Kotani genealogical spin functions and Young's orthogonal representation

The spin functions of N electrons that are built by coupling one electron at a time form an orthonormal basis labelled by standard tableaux with at most two rows. In this basis the matrix of the exchange of two consecutively numbered spins is fixed by one integer for each tableau, the axial distance.

1. Premises and conventions

Spin space. Each of the N electrons has spin ½ and the orthonormal spin functions α (projection +½) and β (projection −½). Spins are measured in units of ħ. In a product such as αβα the k-th factor belongs to electron k, and the 2^N products are an orthonormal basis. The spin vector of electron k is ŝₖ, and Ŝₖ = ŝ₁ + … + ŝₖ is the spin of the first k electrons.

Permutations. A permutation π acts on the spins: it moves the factor in position i to position π(i). It permutes the orthonormal products and is therefore unitary. The transposition of spins i and l is written (i l), and Pₖ = (k k+1) for 1 ≤ k ≤ N − 1.

Coupling. Let |j,m⟩ be a multiplet of the first k − 1 electrons with standard phases, so that the lowering operator turns |j,m⟩ into √[(j+m)(j−m+1)] |j,m−1⟩. Electron k is attached with the Clebsch–Gordan coefficients in the Condon–Shortley convention, the old spin standing first:

|j+½,M⟩ = p |j,M−½⟩α + q |j,M+½⟩β,   (1a)

|j−½,M⟩ = −q |j,M−½⟩α + p |j,M+½⟩β,   (1b)

p = √[(j+M+½)/(2j+1)],   q = √[(j−M+½)/(2j+1)].   (2)

Equation (1a) is an up step. Equation (1b) is a down step and requires j ≥ ½. By the Clebsch–Gordan theorem both new multiplets again have standard phases. The construction starts from j = 0 for no electrons, where (1a) gives α and β.

Paths. A path is a sequence S₀ = 0, S₁, …, S_N = S with Sₖ − Sₖ₋₁ = ±½ and all Sₖ ≥ 0. Applying (1a) or (1b) at each step of a path gives the genealogical, or Kotani, function of that path with total spin S and projection M.

Tableaux. A standard tableau of shape [λ, μ], with λ ≥ μ ≥ 0, is an arrangement of the numbers 1, …, λ + μ in two left-aligned rows of lengths λ and μ, increasing along each row and down each column. The notation [1 2 4 / 3] lists the first row and then the second. A path is assigned the tableau T in which k stands in the first row if step k is up and in the second row if it is down. Its function is written Θ(T,M). The content of the number k in T, and the signed axial distance from k to k + 1, are

c(k) = (column of k) − (row of k),   d = c(k+1) − c(k).   (3)

2. Statement

(i) The functions Θ(T,M) are an orthonormal basis of the spin space. Each is an eigenfunction of every Ŝₖ², with eigenvalue Sₖ(Sₖ+1). The paths that end at S correspond one to one to the standard tableaux of shape [N/2 + S, N/2 − S], and their number is

f(N,S) = C(N, N/2 − S) − C(N, N/2 − S − 1),   (4)

where C is the binomial coefficient and C(N, −1) = 0.

(ii) Let T′ be the tableau T with k and k + 1 interchanged. Then

Pₖ Θ(T,M) = (1/d) Θ(T,M) + √(1 − 1/d²) Θ(T′,M).   (5)

If k and k + 1 share a row, d = +1, and if they share a column, d = −1. In these two cases T′ is not standard and the second term is absent. In all other cases |d| ≥ 2 and T′ is standard.

(iii) For fixed S and M the functions Θ(T,M) carry an irreducible representation of the symmetric group by real orthogonal matrices U(π) that do not depend on M. The matrices generated by (5) are Young's orthogonal representation for the shape [N/2 + S, N/2 − S].

(iv) Let Φ be a product of N different orthonormal spatial orbitals, orbital k holding electron k, and let Â be the antisymmetriser. The covalent valence bond functions Ψ(T,M) = Â[Φ Θ(T,M)] are orthonormal. Interchanging orbitals k and k + 1 acts on them with the matrix −U(Pₖ).

The positive root in (5) belongs to the phases of (1). Reversing the sign of one basis function reverses the off-diagonal elements that involve it and leaves the diagonal elements unchanged.

3. Proof

Step 1. Orthonormality, completeness and spin eigenvalues

Suppose that the multiplets built for k − 1 electrons form an orthonormal basis; this is true for k − 1 = 1. Multiplying each member by α and by β gives an orthonormal basis for k electrons. Take the products that come from one multiplet j and have total projection M. For |M| ≤ j − ½ there are two, and (1) transforms them by the matrix with rows (p, q) and (−q, p). This matrix is orthogonal, because (2) gives p² + q² = 1. For M = ±(j + ½) there is one product, which (1a) takes over with coefficient 1. The new functions are therefore again an orthonormal basis, and induction carries this to N electrons.

To confirm the spin values, write

Ŝₖ² = Ŝₖ₋₁² + ¾ + 2 Ŝₖ₋₁·ŝₖ.

In the two products |j,M−½⟩α and |j,M+½⟩β, the z components give the last operator the diagonal elements M − ½ and −M − ½. The ladder operators give it the off-diagonal element √[(j+½)² − M²] = (2j+1)pq. Acting on the column (p, q), this matrix yields the components

p[M − ½ + (2j+1)q²] = jp,   q[(2j+1)p² − M − ½] = jq.

So (p, q) has the eigenvalue j. The trace is −1, and the orthogonal column (−q, p) has the eigenvalue −j − 1. Adding j(j+1) + ¾ gives (j+½)(j+3/2) and (j−½)(j+½), as the labels in (1) require. Later steps combine members of this same multiplet with spin factors of later electrons, on which Ŝₖ² does not act. The final function thus keeps the eigenvalue Sₖ(Sₖ+1) for every k.

Step 2. Paths and tableaux

If the first k steps contain λ up steps and μ down steps, then

λ + μ = k,   λ − μ = 2Sₖ.   (6)

The rows of the assigned tableau increase by construction. Its columns increase if and only if, for each i, the i-th down step comes after the i-th up step. This is the condition that λ ≥ μ at every stage, which by (6) is Sₖ ≥ 0. Every path therefore gives a standard tableau, and every standard tableau, read in the order 1, …, N, gives back one path. At k = N, (6) yields the shape [N/2 + S, N/2 − S].

A product with projection M contains N/2 − M factors β, so there are C(N, N/2 − M) such products. For M ≥ 0, each multiplet with spin at least M supplies one basis function with this projection. The number of multiplets with spin S is then the number of products with M = S minus the number with M = S + 1. This is (4), and (i) is proved.

Step 3. The axial distance in terms of spin

Let λ and μ now be the row lengths after k − 1 steps. Put j = Sₖ₋₁ and

n = λ − μ + 1 = 2j + 1.

The next free box of the first row lies in column λ + 1 and has content λ. The next free box of the second row lies in column μ + 1 and has content μ − 1. Steps k and k + 1 give four cases:

up, up:   c(k) = λ,   c(k+1) = λ + 1,   d = +1;
down, down:   c(k) = μ − 1,   c(k+1) = μ,   d = +1;
up, down:   c(k) = λ,   c(k+1) = μ − 1,   d = −n;
down, up:   c(k) = μ − 1,   c(k+1) = λ,   d = +n.

In the first two cases k and k + 1 share a row, and interchanging them spoils its order. In the last two cases the interchange reverses the order of the two steps. It changes Sₖ from j + ½ to j − ½ or back, and leaves the other intermediate spins as they are. Both paths exist when j ≥ ½, that is, when n ≥ 2. For j = 0 the rows have equal length, the order must be up then down, k and k + 1 share a column, and d = −1. Thus T′ is standard if and only if |d| ≥ 2.

Step 4. Reduction to one multiplet and two electrons

Fix the path up to step k − 1, and with it the multiplet |j,m⟩. Consider the space spanned by the products of |j,m⟩ with αα, αβ, βα and ββ for electrons k and k + 1. The operator Pₖ acts on the last two factors and maps this space into itself. By Step 1 the space is also spanned by the multiplets of the cases in Step 3: one of spin j + 1, one of spin j − 1 if j ≥ 1, and two of spin j, or one if j = 0.

It suffices to find the action of Pₖ on the top member of each of these multiplets, for two reasons. First, Ŝₖ₊₁ is symmetric in electrons k and k + 1, so its lowering operator commutes with Pₖ. Multiplets of equal spin with standard phases have equal lowering factors. A linear relation among their top members therefore holds with the same coefficients for every projection.

Second, the coefficients that attach electrons k + 2, …, N depend on Sₖ₊₁, …, S_N and on the projections, and not on Sₖ. They are the same for T and T′, and Pₖ does not act on the added factors. A relation found for k + 1 electrons thus passes unchanged to the functions of N electrons.

Step 5. Two equal steps

The four functions of electrons k and k + 1 combine into the triplet αα, (αβ + βα)/√2, ββ, on which Pₖ = +1, and the singlet (αβ − βα)/√2, on which Pₖ = −1. The product of |j,m⟩ with the singlet has total spin j. A function made by two equal steps has total spin j + 1 or j − 1, and is orthogonal to all these products. It lies entirely in the triplet part, so Pₖ leaves it unchanged. This is (5) with d = +1.

Step 6. Two opposite steps

Here the spin after step k + 1 is j again. Its top member, M = j, is a combination of the orthonormal products

x = |j,j⟩αβ,   y = |j,j⟩βα,   z = |j,j−1⟩αα,

where z is absent for j = 0. The operator Pₖ interchanges x and y and leaves z unchanged. With 2j + 1 = n, equations (1) and (2) give the functions of k electrons that are needed:

|j+½,j+½⟩ = |j,j⟩α,
|j+½,j−½⟩ = √[(n−1)/n] |j,j−1⟩α + √(1/n) |j,j⟩β,
|j−½,j−½⟩ = −√(1/n) |j,j−1⟩α + √[(n−1)/n] |j,j⟩β.

For the order up then down, apply (1b) to the multiplet j + ½ with M = j. Equation (2), with j + ½ in place of j, gives p = √[n/(n+1)] and q = √[1/(n+1)]. The resulting function is

F = −q |j+½,j−½⟩α + p |j+½,j+½⟩β = [n x − y − √(n−1) z] / √[n(n+1)].   (7)

For the order down then up, apply (1a) to the multiplet j − ½ with M = j. Now p = 1 and q = 0, and the function is

G = |j−½,j−½⟩α = [√(n−1) y − z] / √n.   (8)

For j = 0 there is no G, and F = (x − y)/√2 changes sign under Pₖ. This is (5) with d = −1. For j ≥ ½, interchange x and y in (7) and (8) and take scalar products:

⟨F|Pₖ|F⟩ = [−n − n + (n−1)] / [n(n+1)] = −1/n,

⟨G|Pₖ|G⟩ = 1/n,

⟨F|Pₖ|G⟩ = ⟨G|Pₖ|F⟩ = [n√(n−1) + √(n−1)] / [n√(n+1)] = √(1 − 1/n²).

The functions PₖF and PₖG have norm 1. The squares of their components along F and G already add up to 1/n² + (1 − 1/n²) = 1, so they have no further component:

PₖF = −(1/n) F + √(1 − 1/n²) G,
PₖG = +(1/n) G + √(1 − 1/n²) F.   (9)

By Step 3, d = −n for F and d = +n for G, and their tableaux differ by the interchange of k and k + 1. Both lines of (9) are therefore (5). With Steps 4 and 5 this proves (ii).

Step 7. The representation and its irreducibility

Every permutation is a product of the Pₖ. By (5), the span of the Θ(T,M) with fixed S and M is thus mapped into itself by every permutation. Let the column T of U(π) hold the coefficients of πΘ(T,M). Applying two permutations in turn gives U(πρ) = U(π)U(ρ). The matrices U(Pₖ) are real, orthogonal and independent of M, and so are their products.

Irreducibility follows with Dirac's identity

(i l) = 2 ŝᵢ·ŝₗ + ½,   (10)

which holds because both sides equal +1 on the triplet and −1 on the singlet of the pair. Summing it over the k(k−1)/2 pairs among the first k electrons gives

Ŝₖ² = k(4 − k)/4 + Σ (i l),   the sum running over i < l ≤ k.   (11)

Let a matrix X commute with all U(π). By (11) it commutes with the diagonal matrix of every Ŝₖ². Two different paths differ in at least one Sₖ, so the element of X between them vanishes, and X is diagonal. The element T, T′ of the equation X U(Pₖ) = U(Pₖ) X then reads

[X(T,T) − X(T′,T′)] √(1 − 1/d²) = 0.

The two diagonal elements are equal whenever |d| ≥ 2. Any pair of steps down then up has |d| ≥ 2 and can be reversed. Repeating such reversals turns every path into the one that has all its up steps first. All diagonal elements of X are therefore equal. The orthogonal projector onto an invariant subspace of a unitary representation commutes with all its matrices, so it is a multiple of the unit matrix, and hence zero or the unit matrix. This proves (iii).

Step 8. Antisymmetrised functions

Let πʳ be the permutation π applied to the spatial coordinates. The antisymmetriser is Â = (N!)^(−1/2) Σ sgn(π) πʳπ, summed over all permutations, and it obeys Â†Â = √(N!) Â. For any two spin functions Θ and Θ′,

⟨Â[ΦΘ] | Â[ΦΘ′]⟩ = Σ sgn(π) ⟨Φ|πʳΦ⟩ ⟨Θ|πΘ′⟩ = ⟨Θ|Θ′⟩,

because orthogonality of the orbitals makes ⟨Φ|πʳΦ⟩ vanish for every π other than the identity. The Ψ(T,M) are thus orthonormal. Moreover Â PₖʳPₖ = −Â and Pₖ² = 1, so that

Â[(PₖʳΦ) Θ] = Â PₖʳPₖ [Φ (PₖΘ)] = −Â[Φ (PₖΘ)].

Since PₖʳΦ is the product with orbitals k and k + 1 interchanged, this proves (iv).

4. Illustration: the three triplets of cyclobutadiene

The model. Number the four carbon atoms around a rectangular ring and place one electron in each of four orthonormal π orbitals. By (iv), these covalent states correspond one to one to the spin functions, spin k belonging to atom k. Assume that their energies are given by a Heisenberg Hamiltonian with a term J(ŝᵢ·ŝₗ − ¼) for each of the bonds 1–2 and 3–4, and a like term with J′ for each of the bonds 2–3 and 4–1. Both constants are positive, so a singlet pair on an isolated bond has the energy −J or −J′, and a triplet pair has zero energy. By (10),

H = (J/2)[P₁ + P₃ − 2] + (J′/2)[P₂ + (1 4) − 2].   (12)

The basis. Equation (4) gives f(4,1) = 4 − 1 = 3 triplets. Their tableaux, intermediate spins S₁, …, S₄, contents c(1), …, c(4) and axial distances for k = 1, 2, 3 are:

T₁ = [1 2 3 / 4]:   spins ½, 1, 3/2, 1;   contents 0, 1, 2, −1;   d = 1, 1, −3
T₂ = [1 2 4 / 3]:   spins ½, 1, ½, 1;   contents 0, 1, −1, 2;   d = 1, −2, 3
T₃ = [1 3 4 / 2]:   spins ½, 0, ½, 1;   contents 0, −1, 1, 2;   d = −1, 2, 1

Let eᵢ be the product with β in position i and α elsewhere. For M = 1, the coupling (1) gives

Θ₁ = (3e₄ − e₁ − e₂ − e₃)/(2√3),
Θ₂ = (2e₃ − e₁ − e₂)/√6,
Θ₃ = (e₂ − e₁)/√2.

The matrices. In this order of the basis, and with matrices written row by row, (5) gives

U(P₁) = [ (1, 0, 0); (0, 1, 0); (0, 0, −1) ],

U(P₂) = [ (1, 0, 0); (0, −1/2, √3/2); (0, √3/2, 1/2) ],

U(P₃) = [ (−1/3, 2√2/3, 0); (2√2/3, 1/3, 0); (0, 0, 1) ].

The explicit functions confirm these entries. For example, P₃Θ₁ = (3e₃ − e₁ − e₂ − e₄)/(2√3) has the overlap −1/3 with Θ₁ and 2√2/3 with Θ₂. The bond that closes the ring is (1 4) = P₃P₂P₁P₂P₃, and multiplying the five matrices gives

U((1 4)) = [ (−1/3, −√2/3, −√6/3); (−√2/3, 5/6, −√3/6); (−√6/3, −√3/6, 1/2) ].

The triplet block of (12) is then J(Q − 1) + J′(Q′ − 1), with

Q = ½[U(P₁) + U(P₃)] = [ (1/3, √2/3, 0); (√2/3, 2/3, 0); (0, 0, 0) ],

Q′ = ½[U(P₂) + U((1 4))] = [ (1/3, −√2/6, −√6/6); (−√2/6, 1/6, √3/6); (−√6/6, √3/6, 1/2) ].

The triplet levels. Introduce the orthonormal columns

v₁ = (1/√3, −1/√6, 1/√2),
v₂ = (1/√3, −1/√6, −1/√2),
v₃ = (1/√3, √(2/3), 0).

Comparison of elements shows that Q = v₃v₃ᵀ and Q′ = v₂v₂ᵀ. These are projectors onto orthogonal directions, and both annihilate v₁. The three columns are therefore eigenvectors for any J and J′, with the energies and spin functions

E₁ = −J − J′,   (−e₁ + e₂ − e₃ + e₄)/2,
E₂ = −J,   (e₁ − e₂ − e₃ + e₄)/2,
E₃ = −J′,   (−e₁ − e₂ + e₃ + e₄)/2.   (13)

In the square ring, J = J′, the two upper triplets are degenerate and lie J above the lowest.

The reference level. The two singlets have the tableaux [1 2 / 3 4] and [1 3 / 2 4], with d = 1, −2, 1 and d = −1, 2, −1. By (5), both P₁ and P₃ have the matrix Z = [ (1, 0); (0, −1) ], and P₂ has the matrix Y = [ (−1/2, √3/2); (√3/2, 1/2) ]. Since (ZY)³ = 1, the matrix of (1 4) is ZYZYZ = Y. The singlet block of (12) is JZ + J′Y − (J + J′). Its part JZ + J′Y is traceless, with diagonal elements ±(J − J′/2) and off-diagonal element √3J′/2, so the singlet energies are

−J − J′ ± Δ,   Δ = √(J² − JJ′ + J′²).   (14)

The quintet has d = +1 for every k and energy zero. The ground state of the model is thus the singlet at E₀ = −J − J′ − Δ, and the lowest triplet lies Δ above it.

Numbers. Take the assumed model values J = 2.0 eV and J′ = 1.2 eV. In the genealogical basis the triplet block has the elements, in eV,

H₁₁ = -2.133,   H₂₂ = -1.667,   H₃₃ = -2.600,
H₁₂ = 0.660,   H₁₃ = -0.490,   H₂₃ = 0.346.

Equation (14) puts the ground singlet at E₀ = -4.94 eV. Equation (13) gives the three triplets of the model, listed with their excitation energies and with the weights of Θ₁, Θ₂, Θ₃, which are the squared components of v₁, v₂ and v₃:

E₁ = -3.20 eV,   E₁ − E₀ = 1.74 eV,   weights 1/3, 1/6, 1/2
E₂ = -2.00 eV,   E₂ − E₀ = 2.94 eV,   weights 1/3, 1/6, 1/2
E₃ = -1.20 eV,   E₃ − E₀ = 3.74 eV,   weights 1/3, 2/3, 0

The function Θ₃ is the single valence bond structure with a singlet bond between atoms 1 and 2 and parallel spins on atoms 3 and 4. Its mean energy is H₃₃ = −J − J′/2. Mixing with Θ₁ and Θ₂ lowers this to E₁, by J′/2 = 0.60 eV.

The plot below shows the three triplet energies (13) and the two singlet energies (14) as functions of J′ at fixed J = 2.0 eV, measured from the quintet, with the model value J′ = 1.2 eV marked. The triplet levels are straight lines because their spin functions do not depend on J and J′, and E₂ and E₃ cross at the square ring, J′ = J, where the upper singlet also has the energy −J. The ground state is a singlet throughout, and the lowest triplet E₁ lies midway between the two singlets.

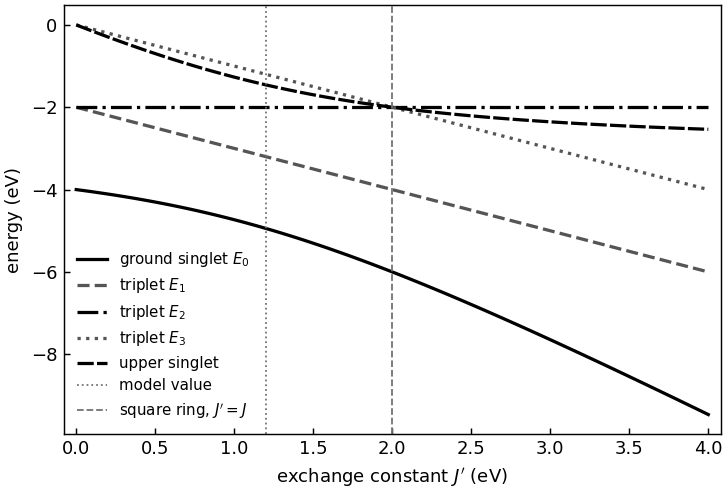

